Appendix A. Raman coupling of two hyperfine levels by a second-order Schrieffer–Wolff transformation

A.1 Problem

A model donor in a semiconductor has four levels. The states |1⟩ and |2⟩ are hyperfine levels of the donor ground state, with energies 0 and hν_hf. The states |3⟩ and |4⟩ are levels of an exciton bound to the donor, with energies hν₀ and h(ν₀ + ν_x). A laser beam of frequency ν_a couples |1⟩ to both exciton levels, and a second beam of frequency ν_b couples |2⟩ to the same two levels. The model is defined by the Hamiltonian

H_lab(t) = hν_hf |2⟩⟨2| + hν₀ |3⟩⟨3| + h(ν₀ + ν_x) |4⟩⟨4|
  + (h/2) Σ_l [Ω_1l exp(−2πiν_a t) |l⟩⟨1| + Ω_2l exp(−2πiν_b t) |l⟩⟨2| + h.c.].   (A1)

Here h.c. denotes the Hermitian conjugate. Throughout, the indices m and m′ take the values 1 and 2, and the index l takes the values 3 and 4. The premises contained in (A1) are classical fields of constant amplitude, couplings in rotating-wave form, no action of beam a on |2⟩ or of beam b on |1⟩, no further levels, and no decay or dephasing. All frequencies, including the real Rabi frequencies Ω_ml, are ordinary frequencies, so that multiplication by h gives an energy.

The following values are assumed parameters, and all numerical results are those of the model.

Hyperfine splitting: ν_hf = 7000 MHz
Splitting of the exciton levels: ν_x = 500 MHz
Detuning of beam a below the transition from |1⟩ to |3⟩: Δ₃ = ν₀ − ν_a = 1000 MHz
Rabi frequencies of beam a: Ω₁₃ = 120 MHz, Ω₁₄ = 80 MHz
Rabi frequencies of beam b: Ω₂₃ = 80 MHz, Ω₂₄ = −40 MHz

The frequency ν_b is adjustable. The donor is in |1⟩ when both beams are switched on suddenly at t = 0.

(a) Bring the Hamiltonian to a time-independent form H₀ + V, in which V connects the hyperfine pair with the exciton pair.

(b) Derive the effective Hamiltonian of the hyperfine pair to second order in V, and the first correction to it.

(c) Find the light shifts, the Raman Rabi frequency and the largest probability of transfer to |2⟩ when ν_a − ν_b = ν_hf.

(d) Find the difference ν_a − ν_b that gives Raman resonance, and the duration of the pulse that then takes |1⟩ to |2⟩.

(e) Evaluate the first correction at resonance, and compare with the eigenvalues of the four-level Hamiltonian.

(f) Bound the population left in the exciton levels at the end of the pulse, and compare with the four-level evolution.

A.2 Solution of (a): the rotating frame

Put ψ = R(t)ψ_lab, where R(t) = exp(2πiKt) and K is the diagonal matrix with entries 0, ν_a − ν_b, ν_a, ν_a. Since iħ dR/dt = −hKR, the state ψ obeys the Schrödinger equation with

H = R H_lab R† − hK.

The transformation multiplies |l⟩⟨1| by exp(2πiν_a t) and |l⟩⟨2| by exp(2πiν_b t), which cancels the time dependence in (A1). Because R is diagonal and unitary, the populations of the four levels are the same in both frames. The result is H = H₀ + V, where H₀ is diagonal with the entries

E₁ = 0,  E₂ = hδ,  E₃ = hΔ₃,  E₄ = hΔ₄,   (A2)

and the nonzero elements of V are

V_ml = V_lm = hΩ_ml/2.   (A3)

The two-photon detuning is defined as δ = ν_hf − (ν_a − ν_b). The second one-photon detuning is Δ₄ = Δ₃ + ν_x = 1500 MHz.

Let P project on the hyperfine pair and Q = 1 − P on the exciton pair. An operator M is called block-diagonal if PMQ = QMP = 0, and block-off-diagonal if PMP = QMQ = 0. Thus H₀ is block-diagonal and V is block-off-diagonal.

A.3 Solution of (b): the transformation to second order

The derivation uses three premises. The operator H₀ is diagonal, the Hermitian perturbation V is block-off-diagonal, and the gap

G = min |E_m − E_l|

between the two blocks is nonzero. Levels within one block may be degenerate. The size of an operator is measured by the norm ‖M‖ = (Σ_jk |M_jk|²)^(1/2). With v = ‖V‖, the expansion is one in powers of v/G, taken to be small.

We seek an anti-Hermitian, block-off-diagonal operator S such that

H′ = exp(S) H exp(−S) = H + [S, H] + (1/2)[S, [S, H]] + (1/6)[S, [S, [S, H]]] + …   (A4)

is block-diagonal. The operator exp(S) is unitary, so H′ has the eigenvalues of H. Write S = S₁ + S₃ + …, where S_n is of order n in V. That odd orders suffice is shown in A.4.

The terms of first order in (A4) are V + [S₁, H₀]. Both are block-off-diagonal, so their sum must vanish:

[S₁, H₀] = −V.   (A5)

For any two basis states j and k, the element of the commutator is (S₁)_jk (E_k − E_j). For j and k in different blocks, (A5) therefore gives

(S₁)_jk = V_jk/(E_j − E_k),   (A6)

and the elements within a block are zero. Exchanging j and k conjugates the numerator and reverses the sign of the denominator, so S₁ is anti-Hermitian as required. Each denominator joins the two blocks and has a magnitude of at least G.

The terms of second order in (A4) are [S₁, V] and (1/2)[S₁, [S₁, H₀]]. By (A5) the latter equals −(1/2)[S₁, V], and their sum is

H⁽²⁾ = (1/2)[S₁, V].   (A7)

A product of two block-off-diagonal operators is block-diagonal, so H⁽²⁾ does not connect the two pairs. The effective Hamiltonian of the hyperfine pair is H_eff = P(H₀ + H⁽²⁾)P. Its second-order part has the elements

(1/2) Σ_l [(S₁)_ml V_lm′ − V_ml (S₁)_lm′].

Inserting (S₁)_ml = V_ml/(E_m − E_l) and (S₁)_lm′ = −V_lm′/(E_m′ − E_l) gives the second-order Schrieffer–Wolff Hamiltonian,

(H_eff)_mm′ = E_m δ_mm′ + (1/2) Σ_l V_ml V_lm′ [1/(E_m − E_l) + 1/(E_m′ − E_l)],   (A8)

where δ_mm′ is the Kronecker symbol. The bracket is symmetric in m and m′, which makes H_eff Hermitian whether or not E₁ and E₂ coincide.

A.4 Solution of (b), continued: the first correction

Every term of (A4) is a product of factors H₀, V, S₁, S₃ and so on. The factor H₀ is block-diagonal and of order zero, while each of the others is block-off-diagonal and of odd order. A term of even order thus contains an even number of block-off-diagonal factors and is block-diagonal. A term of odd order is block-off-diagonal. At each odd order n, the generator S_n enters through [S_n, H₀] and can be chosen, as in (A6), to cancel the other terms of that order. Hence S needs no even orders, and H′ contains no odd ones.

At third order the terms are

[S₃, H₀] + (1/2)[S₁, [S₁, V]] + (1/6)[S₁, [S₁, [S₁, H₀]]].

By (A5) the last of them is −(1/6)[S₁, [S₁, V]]. The sum vanishes if

[S₃, H₀] = −(1/3)[S₁, [S₁, V]].   (A9)

For the fourth order, abbreviate T = [S₁, [S₁, [S₁, V]]]. The single commutator in (A4) contributes [S₃, V]. The double commutator contributes

(1/2)[S₃, [S₁, H₀]] + (1/2)[S₁, [S₃, H₀]] = −(1/2)[S₃, V] − T/6,

by (A5) and (A9). The triple commutator contributes T/6. The fourfold commutator, acting on H₀, contributes −T/24. Their sum is

H⁽⁴⁾ = (1/2)[S₃, V] − (1/24)[S₁, [S₁, [S₁, V]]].   (A10)

The norm satisfies ‖[M, N]‖ ≤ 2‖M‖‖N‖. Since each energy denominator has a magnitude of at least G, (A6) gives ‖S₁‖ ≤ v/G, and (A9) gives ‖S₃‖ ≤ (4/3)v³/G³. The two terms of (A10) are then bounded by (4/3)v⁴/G³ and (1/3)v⁴/G³, so that

‖H⁽⁴⁾‖ ≤ (5/3) v⁴/G³.   (A11)

The first correction to (A8) is therefore of fourth order in the coupling, with three powers of the gap in the denominator.

A.5 Solution of (c): light shifts and Raman coupling

Substitute (A2) and (A3) in (A8). One factor of h remains in each element, and

H_eff/h = L₁ |1⟩⟨1| + (δ + L₂) |2⟩⟨2| + (Ω_R/2)(|1⟩⟨2| + |2⟩⟨1|).   (A12)

The light shifts L₁ and L₂ and the Raman Rabi frequency Ω_R are

L₁ = −Σ_l Ω_1l²/(4Δ_l),
L₂ = −Σ_l Ω_2l²/[4(Δ_l − δ)],
Ω_R = −Σ_l (Ω_1l Ω_2l/4) [1/Δ_l + 1/(Δ_l − δ)].   (A13)

Each is a squared frequency divided by a frequency and is expressed in MHz.

Define the effective detuning D = δ + L₂ − L₁ and the frequency Ω′ = (Ω_R² + D²)^(1/2). Apart from a multiple of the unit matrix, which contributes an overall phase, (A12) equals (Ω_R σ_x − Dσ_z)/2. Here σ_x and σ_z are Pauli matrices, with σ_z|1⟩ = |1⟩. The square of Ω_R σ_x − Dσ_z is Ω′² times the unit matrix, so the evolution operator is, up to that phase,

cos(πΩ′t) − i sin(πΩ′t) (Ω_R σ_x − Dσ_z)/Ω′.

Under H_eff, the probability of finding |2⟩ after starting in |1⟩ is consequently

p₂(t) = [Ω_R²/(Ω_R² + D²)] sin²(πΩ′t).   (A14)

The setting ν_a − ν_b = ν_hf means δ = 0. The data then give

L₁ = −(120 MHz)²/(4 × 1000 MHz) − (80 MHz)²/(4 × 1500 MHz) = −4.667 MHz,

L₂ = −(80 MHz)²/(4 × 1000 MHz) − (−40 MHz)²/(4 × 1500 MHz) = −1.867 MHz.

The Raman Rabi frequency is a sum over two paths. The path through |3⟩ contributes −Ω₁₃Ω₂₃/(2Δ₃) = −4.800 MHz, and the path through |4⟩ contributes −Ω₁₄Ω₂₄/(2Δ₄) = 1.067 MHz. Together they give

Ω_R = −3.733 MHz.

The paths interfere destructively, because both detunings are positive and the product of the four Rabi frequencies is negative. Reversing the sign of any one basis state reverses two of the four Rabi frequencies and leaves their product unchanged, so the interference does not depend on that choice.

The two light shifts differ, and they leave an effective detuning D = L₂ − L₁ = 2.800 MHz. The largest transfer probability allowed by (A14) is

Ω_R²/(Ω_R² + D²) = 0.640.

A.6 Solution of (d): resonance and pulse duration

The prefactor in (A14) reaches unity at D = 0, that is, when

δ = L₁ − L₂(δ).   (A15)

The derivative of the right-hand side with respect to δ is

η₂(δ) = Σ_l Ω_2l²/[4(Δ_l − δ)²].

For δ ≤ 0 this derivative is positive and does not exceed η₂(0) = 0.00178. The right-hand side of (A15) is negative at δ = 0, and so it maps the half-line δ ≤ 0 into itself as a contraction. Equation (A15) therefore has a single root on that half-line, and iteration converges to it. Starting from δ = 0, the first step gives -2.8000 MHz and the second gives -2.8050 MHz. The root is

δ = -2.8050 MHz.

The difference of the laser frequencies must be set to

ν_a − ν_b = ν_hf − δ = 7002.805 MHz.

It exceeds ν_hf because the light lowers |1⟩ further than |2⟩.

At this detuning L₁ keeps its value, while the denominators Δ_l − δ in (A13) give L₂ = −1.862 MHz and Ω_R = −3.728 MHz. Equation (A14) reduces to p₂ = sin²(πΩ_R t), whose first maximum lies at

t_π = 1/(2|Ω_R|) = 1/(2 × 3.728 MHz) = 134.1 ns.

How closely must the difference of the laser frequencies be tuned? The plot shows the probability (A14) against δ, both at its largest over all times and after a pulse of the fixed duration t_π = 134.1 ns, with Δ₃, Δ₄ and the four Rabi frequencies held at the values above. Both curves reach unity at δ = -2.805 MHz; the upper one falls to one half about |Ω_R| = 3.7 MHz to either side, and at δ = 0, where the light shifts are left uncompensated, it allows no more than 0.640.

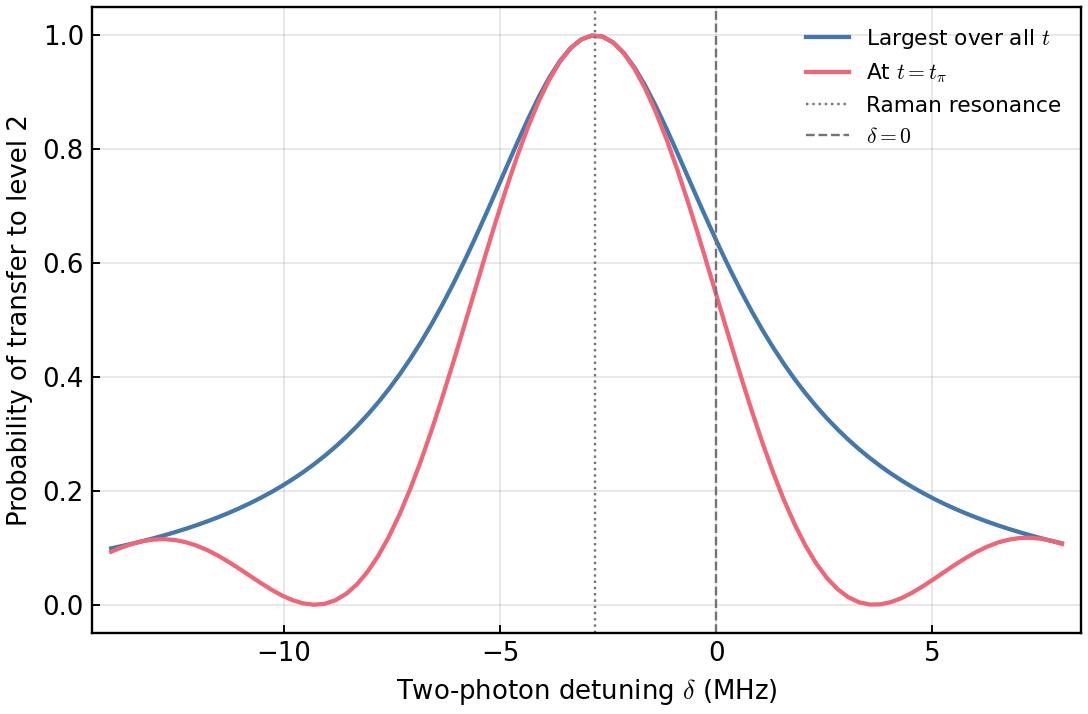

Since δ is negative, the smallest separation between the blocks is E₃ − E₁, and G/h = 1000 MHz. The norm of the perturbation is v/h = (Σ_ml Ω_ml²/2)^(1/2) = 120 MHz. The expansion parameter is v/G = 0.120.

A.7 Solution of (e): the fourth-order term in numbers

Equation (A10) can be evaluated with real 2 × 2 matrices. Let W, X and Y be the blocks of V, S₁ and S₃ with row index m and column index l, and let a superscript T denote the transpose. The opposite blocks are Wᵀ, −Xᵀ and −Yᵀ, and by (A6) X_ml = W_ml/(E_m − E_l). Block multiplication shows that [S₁, V] has the diagonal blocks

A = XWᵀ + WXᵀ on the hyperfine pair,
B = −(XᵀW + WᵀX) on the exciton pair.

The block of [S₁, [S₁, V]] with indices m, l is then C = XB − AX. Equation (A9) has the form of (A5) with W replaced by C/3, so that

Y_ml = C_ml/[3(E_m − E_l)].

The hyperfine block of (A10) becomes

PH⁽⁴⁾P = (1/2)(YWᵀ + WYᵀ) − (1/24)(XCᵀ + CXᵀ).   (A16)

The coefficients can be checked with one level in each block, at energies 0 and g > 0, coupled by an element w. Then X = −w/g, A = −B = −2w²/g, C = −4w³/g² and Y = 4w³/(3g³). Equation (A16) gives (4/3 − 1/3)w⁴/g³ = w⁴/g³. This agrees with the expansion of the lower eigenvalue of the same two-level problem,

[g − (g² + 4w²)^(1/2)]/2 = −w²/g + w⁴/g³ − ….

For the donor at resonance, A is twice the second-order part of H_eff, with A₁₁ = 2hL₁, A₂₂ = 2hL₂ and A₁₂ = hΩ_R. The exciton block has B₃₃/h = 10.39 MHz, B₄₄/h = 2.666 MHz and B₃₄/h = 2.670 MHz. The remaining matrices have the following elements.

m, l | W/h (MHz) | (E_m − E_l)/h (MHz) | X | C/h (MHz) | Y
1, 3 | 60 | -1000.0 | −0.06000 | −1.403 | 4.678 × 10⁻⁴
1, 4 | 40 | -1500.0 | −0.02667 | −0.4306 | 9.568 × 10⁻⁵
2, 3 | 40 | -1002.8 | −0.03989 | −0.7511 | 2.497 × 10⁻⁴
2, 4 | -20 | -1502.8 | 0.01331 | −0.1209 | 2.681 × 10⁻⁵

The matrices X and Y are dimensionless, so (A16) has the dimension of energy. Its elements are

H⁽⁴⁾₁₁/h = 23.9 kHz,  H⁽⁴⁾₂₂/h = 7.09 kHz,  H⁽⁴⁾₁₂/h = 12.3 kHz.

All three lie below the bound (A11), which is 346 kHz after division by h. Each is also smaller than one hundredth of |Ω_R|.

At resonance the eigenvalues of (A12) are L₁ − |Ω_R|/2 and L₁ + |Ω_R|/2. The next table compares them with the eigenvalues of H_eff + PH⁽⁴⁾P and with the two lowest eigenvalues of the 4 × 4 matrix H, found by numerical diagonalisation at the same δ. All entries are energies divided by h.

Hamiltonian | Lower level (MHz) | Upper level (MHz)
Second order | -6.53047 | -2.80286
With the fourth-order term | -6.50267 | -2.79965
Four-level matrix | -6.50297 | -2.79968

The second-order values lie below those of the four-level matrix by 27.5 kHz and 3.18 kHz. With the fourth-order term included, the deviations have the magnitudes 0.30 kHz and 0.028 kHz. Each is thereby reduced by a factor of more than 20.

The power law can be tested by halving all four Rabi frequencies and solving (A15) again. To leading order, δ and all second-order elements then fall by a factor of 4, so the eigenvectors of H_eff are unchanged, and an error of fourth order should fall by a factor of 2⁴ = 16. Diagonalisation gives factors of 15.8 for the lower level and 16.0 for the upper level.

A.8 Solution of (f): population of the exciton levels

Equation (A14) describes the evolution in the transformed basis. Undoing the transformation (A4) gives the state in the original basis,

ψ(t) = exp(−S) U(t) exp(S) |1⟩,  with U(t) = exp(−iH′t/ħ).

The operator U is unitary and block-diagonal. Expand the two exponentials of S and leave U unexpanded. The terms of even order in S keep the state within the hyperfine pair, so the exciton component is

Qψ(t) = U(t) S₁|1⟩ − S₁ U(t)|1⟩,   (A17)

up to terms of third order in v/G.

Since U preserves the norm, the first vector in (A17) has the squared norm

η₁ = Σ_l X_1l² = 0.00431.

At t = t_π, and to leading order, U|1⟩ equals |2⟩ up to a phase. The second vector then has the squared norm

η₂ = Σ_l X_2l² = 0.00177,

which is the function η₂(δ) of A.6 evaluated at resonance. The triangle inequality confines the exciton population p_x = ⟨ψ|Q|ψ⟩ at the end of the pulse, to leading order in v/G, to the interval

(√η₁ − √η₂)² ≤ p_x ≤ (√η₁ + √η₂)².   (A18)

The lower limit is 5.57 × 10⁻⁴ and the upper limit is 0.0116.

For comparison, let ε_k be the four eigenvalues of H and Π_k the projectors on its eigenvectors. The four-level state is

ψ(t) = Σ_k exp(−iε_k t/ħ) Π_k |1⟩.

At the unrounded values of the detuning δ and the pulse duration t_π found in A.6, it has the populations

p₁ = 1.1 × 10⁻⁴,  p₂ = 0.9925,  p_x = 0.00741.

The exciton population lies inside the interval (A18), and it is larger than the population that remains in |1⟩. The pulse calculated from the second-order Hamiltonian (A8), with δ equal to the root of (A15) and the duration t_π = 1/(2|Ω_R|), thus takes the model donor from |1⟩ to |2⟩ with probability 0.9925.